Depth of a barrier trap from random-telegraph times

A single trap in the AlGaN barrier of an AlGaN/GaN transistor, capturing and emitting one electron, switches the channel current between two levels. The record of this switching is a random-telegraph signal. We derive how its two mean dwell times, read at two gate voltages, give the distance of the trap from the electron gas. At each line marked "Predict", work out an answer before reading on.

1. Conventions and premises

The coordinate x runs perpendicular to the layers. The AlGaN/GaN interface is at x = 0, and the two-dimensional electron gas, called the channel, lies against it on the GaN side. The barrier fills 0 < x < d, and the metal gate begins at x = d. The trap sits at x = z. Its depth z is therefore counted from the channel side, and its distance from the gate is d − z.

The elementary charge q is positive, k is Boltzmann's constant and T is the temperature. All energies are electron energies, so a rise in electrostatic potential lowers them. The Fermi level E_F of the channel is the fixed reference. The gate voltage V_g is measured from the channel, which puts the Fermi level of the gate at E_F − qV_g. The symbol Δ denotes the change of a quantity between two gate voltages at the same temperature.

P1. Two states. The trap is either empty, with degeneracy g_0, or filled with one electron, with degeneracy g_1. Adding the electron costs the energy E_T, called the trap level. At fixed gate voltage an empty trap captures with a constant probability per unit time r_c, and a filled trap emits with a constant probability per unit time r_e. The filled state gives the lower current, and the record resolves every switch.

P2. Exchange with the channel. The trap exchanges electrons with the channel and with no other reservoir. The channel and the lattice are in thermal equilibrium at the temperature T, and the transition rates obey detailed balance. The drain bias that senses the current is taken to leave this equilibrium undisturbed.

P3. A linear barrier with fixed charges. The barrier is laterally uniform and has a uniform composition and permittivity ε. Its polarisation charges, its ionised impurities and the charges of all other traps do not change with V_g. The conduction-band offset B at the interface and the Schottky barrier height Φ at the gate, both energies, are constants.

P4. A rigid level. The trap is a point, and its level lies a fixed energy E_b below the local conduction-band edge: E_T = E_c(z) − E_b. Here E_c(x) is the band edge calculated without the trapped electron. The interaction of that electron with the charge it induces is counted in E_b. Neither E_b nor g_0/g_1 depends on V_g.

P5. A pinned channel. The transistor is above threshold, so the electron gas is present. Let η be the height of E_F above the GaN conduction-band edge at the interface. Pinning means that η stays constant when V_g changes.

2. From the record to two rates

The capture time t_c is defined as the mean wait for a capture, and the emission time t_e as the mean wait for an emission.

Predict: which of the two is the mean length of the high-current intervals, and how is it related to the rates of P1?

A trap that waits for a capture is empty, and by P1 the empty trap gives the higher current. The high-current intervals therefore give t_c, and the low-current intervals give t_e.

Let S(t) be the probability that a trap which became empty at time zero has not yet captured at time t. To stay empty until t + dt it must stay empty until t and then make no capture during dt. Hence S(t + dt) = S(t)(1 − r_c dt), or dS/dt = −r_c S. With S(0) = 1 the solution is S(t) = exp(−r_c t).

The probability density of the waiting time is −dS/dt = r_c exp(−r_c t). Integrating by parts from t = 0 to ∞ gives its mean, and the same argument applies to the filled trap:

t_c = ∫ t r_c exp(−r_c t) dt = 1/r_c,   t_e = 1/r_e.   (1)

We write R for the ratio of the two times:

R = t_c/t_e = r_e/r_c.   (2)

Predict: is a trap with large R mostly filled or mostly empty?

The probability p that the trap is filled grows by capture and falls by emission, so dp/dt = r_c(1 − p) − r_e p. In the stationary state the right side vanishes, and

p = r_c/(r_c + r_e) = 1/(1 + R).   (3)

A trap with large R is mostly empty: it waits a long time for an electron and keeps it for a short time. At R = 1 it is filled for half of the time.

3. From the rates to the trap level

Label the one-electron states of the channel by j. State j has the energy E_j and, by P2, the Fermi–Dirac occupation

f_j = 1/{1 + exp[(E_j − E_F)/kT]}.

Let w_j be the rate at which an empty trap takes an electron from state j when that state is occupied. Let w_j′ be the rate at which a filled trap sends its electron to state j when that state is vacant. These rates contain the tunnelling between channel and trap and any exchange of energy with the lattice. Capture needs an occupied channel state and emission needs a vacant one, so

r_c = Σ w_j f_j,   r_e = Σ w_j′ (1 − f_j),   (4)

where both sums run over all channel states.

Predict: must the tunnelling rates be calculated before R can be found?

Compare two configurations that differ in the position of one electron. In the first, the electron is in state j and the trap is empty; its statistical weight is g_0 exp(−E_j/kT). In the second, the electron is in the trap and state j is vacant; its weight is g_1 exp(−E_T/kT). Detailed balance requires equal probability flows in the two directions:

g_0 exp(−E_j/kT) w_j = g_1 exp(−E_T/kT) w_j′.

Solving for the emission rate gives

w_j′ = w_j (g_0/g_1) exp[(E_T − E_j)/kT].   (5)

Subtracting the Fermi–Dirac function from 1 gives a second relation:

1 − f_j = f_j exp[(E_j − E_F)/kT].   (6)

Now multiply (5) by (6). The energy E_j cancels between the exponents:

w_j′ (1 − f_j) = w_j f_j (g_0/g_1) exp[(E_T − E_F)/kT].

The factor that multiplies w_j f_j is the same for every j, so it can be taken out of the sum for r_e in (4). The sum that remains is r_c. By (2),

R = t_c/t_e = (g_0/g_1) exp[(E_T − E_F)/kT].   (7)

The tunnelling rates need not be calculated, because they have cancelled. We used the full Fermi–Dirac function, so (7) holds for a degenerate electron gas as well as for a dilute one.

This cancellation is the reason for working with the ratio. By (1) and (4), t_c taken separately depends on the w_j, and our premises leave their dependence on V_g open. The ratio depends on V_g through the single energy E_T − E_F. Taking the logarithm of (7) and subtracting its values at two gate voltages removes the degeneracies too:

Δ ln R = ΔE_T/kT.   (8)

Here ΔE_F = 0 because E_F is the reference. The telegraph times thus measure how far the trap level moves.

4. How the gate moves the trap level

By P4, ΔE_T = ΔE_c(z), so we need the band edge inside the barrier. Let ρ(x) be the charge density there, including any polarisation charge in the volume. For uniform ε the electrostatic potential φ obeys Poisson's equation, d²φ/dx² = −ρ/ε. For uniform composition E_c equals a constant minus qφ. Therefore

d²E_c/dx² = qρ(x)/ε.   (9)

Two boundary values fix the solution. At the interface the GaN band edge lies η below E_F, and the AlGaN band edge lies B above that. At the gate the band edge lies Φ above the Fermi level of the metal. Thus

E_c(0) = E_F − η + B,   E_c(d) = E_F − qV_g + Φ,   (10)

where both values are taken inside the barrier.

Predict: the charge ρ bends the band edge. Does it also affect the distance through which the trap level moves when V_g changes?

Write (9) at two gate voltages and subtract. By P3 the density ρ(x) is the same in both equations, so

d²(ΔE_c)/dx² = 0.

The change of the band edge is a linear function of x, whatever the shape of the band edge itself. Subtracting the boundary values (10) in the same way removes B and Φ:

ΔE_c(0) = −Δη,   ΔE_c(d) = −qΔV_g.

The straight line through these two end values is ΔE_c(x) = −(1 − x/d)Δη − (x/d)qΔV_g. At the position of the trap it gives

ΔE_T = −(1 − z/d)Δη − (z/d)qΔV_g.   (11)

The fixed charges help to set the position of the level, but they are absent from its shift. The polarisation sheets at the two faces of the barrier are absent too, since the boundary values (10) determine the solution without them.

Up to here P5 has not been used. It sets Δη = 0, and (11) becomes

ΔE_T = −(z/d)qΔV_g.   (12)

The change of the band edge is a straight line hinged at the channel. The level of a trap at the interface stays still, the level of a trap at the gate moves by the full −qΔV_g, and a trap between them moves by the fraction z/d of that amount.

5. The depth formula

Predict: when V_g rises, does t_c/t_e rise or fall? Combine (8) and (12) to find the slope of its logarithm.

A rise in V_g lowers the trap level relative to E_F. The trap is then filled for a larger part of the time, and by (3) R falls. Inserting (12) into (8) gives

Δ ln R = −(q/kT)(z/d)ΔV_g.

The coefficient of ΔV_g does not depend on V_g, so ln R is a linear function of the gate voltage, with the slope

d ln(t_c/t_e)/dV_g = −(q/kT)(z/d).   (13)

Let R_1 be the ratio at the gate voltage V_1 and R_2 the ratio at V_2 = V_1 + ΔV_g. Then Δ ln R = −ln(R_1/R_2), and solving for the depth gives

z = d [kT/(qΔV_g)] ln(R_1/R_2).   (14)

Equations (13) and (14) hold when P1 to P5 hold over the whole interval from V_1 to V_2. They contain the barrier thickness, the temperature and the readings. The permittivity, the binding energy, the degeneracies and the tunnelling rates have all dropped out.

Two consequences follow from (13). Since 0 < z < d, the slope lies between −q/kT and zero, and a slope outside this range contradicts at least one premise. Also, for a given trap the product of the slope and T is the same at every temperature at which the premises hold.

6. What the sign says about the reservoir

Replace the channel in P2 by the gate, in equilibrium at the same temperature, and keep the other premises.

Predict: the trap level still falls when V_g rises. Does R still fall?

The argument of section 3 now runs over the states of the metal, so the Fermi level in (7) becomes that of the gate, E_F − qV_g:

R = (g_0/g_1) exp[(E_T − E_F + qV_g)/kT].

The electrostatics is unchanged, and (12) still gives the shift of the level. Hence kT Δ ln R = −(z/d)qΔV_g + qΔV_g, and for exchange with the gate

d ln(t_c/t_e)/dV_g = +(q/kT)(1 − z/d).   (15)

The Fermi level of the gate falls faster than the trap level, so the trap empties as V_g rises. For any position inside the barrier, (13) is negative and (15) is positive. With the two current levels assigned as in P1, the sign of the slope therefore distinguishes exchange with the channel from exchange with the gate.

7. What pinning requires

Return to exchange with the channel, and replace P5 by a weaker premise. Let η be an increasing function of the sheet density n_s of the electron gas. Let the field in the GaN beneath the gas, and all charges in the GaN other than the gas, be independent of V_g. We describe the response of the channel by the length

δ = (ε/q²) dη/dn_s,   (16)

and take δ to be constant between V_1 and V_2.

Predict: if η grows with V_g and we still use (14), is the depth we obtain too large or too small?

We first need Δη. The x component of the field in the barrier is F = −dφ/dx = (1/q) dE_c/dx. The straight line found in section 4 gives its change:

ΔF = (Δη − qΔV_g)/(qd).

Apply Gauss's law to a box with one face in the GaN beneath the gas and the other just inside the barrier. The box contains the gas, with the charge −qn_s per unit area, and fixed charges that include the polarisation sheet at the interface. The fixed charges and the flux through the lower face cancel in the difference between two gate voltages. What remains is εΔF = −qΔn_s, or

qΔn_s = (ε/d)(ΔV_g − Δη/q).   (17)

By (16), Δη = q²δΔn_s/ε. Inserting Δn_s from (17) gives Δη = (δ/d)(qΔV_g − Δη). Collecting the terms in Δη, we find

Δη = qΔV_g δ/(d + δ).   (18)

Now put (18) into (11):

ΔE_T = −qΔV_g [(1 − z/d)δ/(d + δ) + z/d].

Over the common denominator d(d + δ), the numerator of the bracket is (d − z)δ + z(d + δ) = d(z + δ). The bracket is therefore (z + δ)/(d + δ), and (8) gives

d ln(t_c/t_e)/dV_g = −(q/kT)(z + δ)/(d + δ).   (19)

This is (13) with the hinge moved from the interface to x = −δ. The pinned result is the limit δ → 0, in which the channel takes up charge with no change in η.

Call z_a the apparent depth that (14) returns from readings that obey (19). Then z_a/d = (z + δ)/(d + δ), which rearranges to

z_a − z = δ(d − z)/(d + δ),   z = z_a − δ(1 − z_a/d).   (20)

For δ > 0 and a trap inside the barrier, the difference z_a − z is positive and smaller than δ. The pinned formula then gives too large a depth, because it attributes to the position of the trap a shift that comes partly from the motion of the band edge at the interface. Its relative error is smaller than δ/z, so δ ≪ z is a sufficient condition for using P5.

8. Numerical illustration

Take a model transistor with an AlGaN barrier of thickness d = 25 nm at T = 200 K. The gate voltage is raised by ΔV_g = 0.1 V, with the electron gas present throughout. The readings, made up for this exercise, are:

At V_1: t_c = 20 ms and t_e = 8 ms, so R_1 = 2.5.
At V_2: t_c = 6 ms and t_e = 12 ms, so R_2 = 0.50.

The ratio falls fivefold. By (3), the probability that the trap is filled rises from 0.286 to 0.667. The slope is negative, as (13) requires for exchange with the channel, and this excludes the exchange with the gate described by (15).

Predict: with a pinned channel, is the trap nearer to the channel or to the gate? Start from the factor by which R would fall for a trap in the middle of the barrier.

The thermal voltage is kT/q = 17.2 mV, so qΔV_g/kT = 5.80. For z = d/2, equation (13) gives a fall by the factor exp[qΔV_g/(2kT)] = 18.2. A fivefold fall is smaller than this, so the trap lies in the half of the barrier next to the channel.

The slope of the readings is

Δ ln R/ΔV_g = −(ln 5)/(0.1 V) = −16.1 V⁻¹,

which lies between zero and the bound −q/kT = −58.0 V⁻¹. By (8), the trap level has moved down by kT ln 5 = 27.7 meV, while the Fermi level of the gate has moved down by 100 meV. By (12), the quotient of these two energies is the fractional depth, z/d = 0.277. Equation (14) gives

z = 25 nm × 0.277 = 6.93 nm.

Predict: how does this depth change if the channel has an assumed response length δ = 2 nm, a parameter of the model?

The value just found is then the apparent depth z_a. Equation (20) lowers it by δ(1 − z_a/d) = 1.45 nm, and the depth in that model is 5.49 nm. With the channel pinned, the fivefold fall of t_c/t_e over 0.1 V places the trap 6.93 nm from the electron gas and 18.1 nm from the gate.

The plot below shows R on a logarithmic axis against the gate voltage, for a pinned channel at T = 200 K with d = 25 nm; each line passes through R_1 and is labelled by the reservoir and the depth of the trap. For exchange with the channel, (13) joins the two readings when z = 6.93 nm, while a trap at d/2 would give a steeper fall. A trap at the same depth z that exchanged electrons with the gate would follow (15), and R would rise.

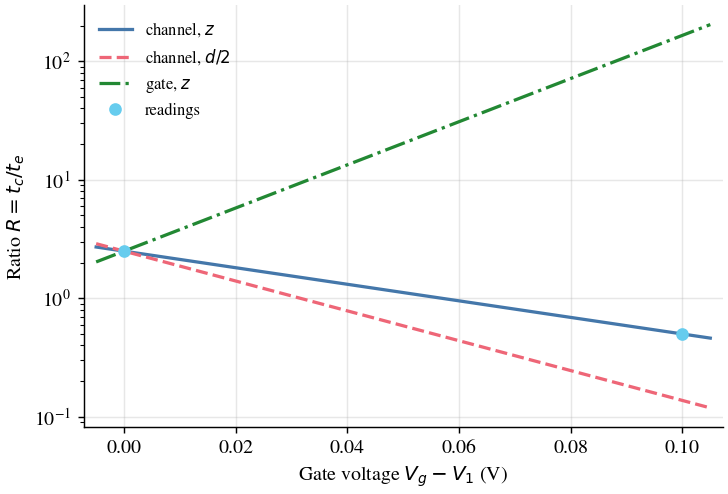

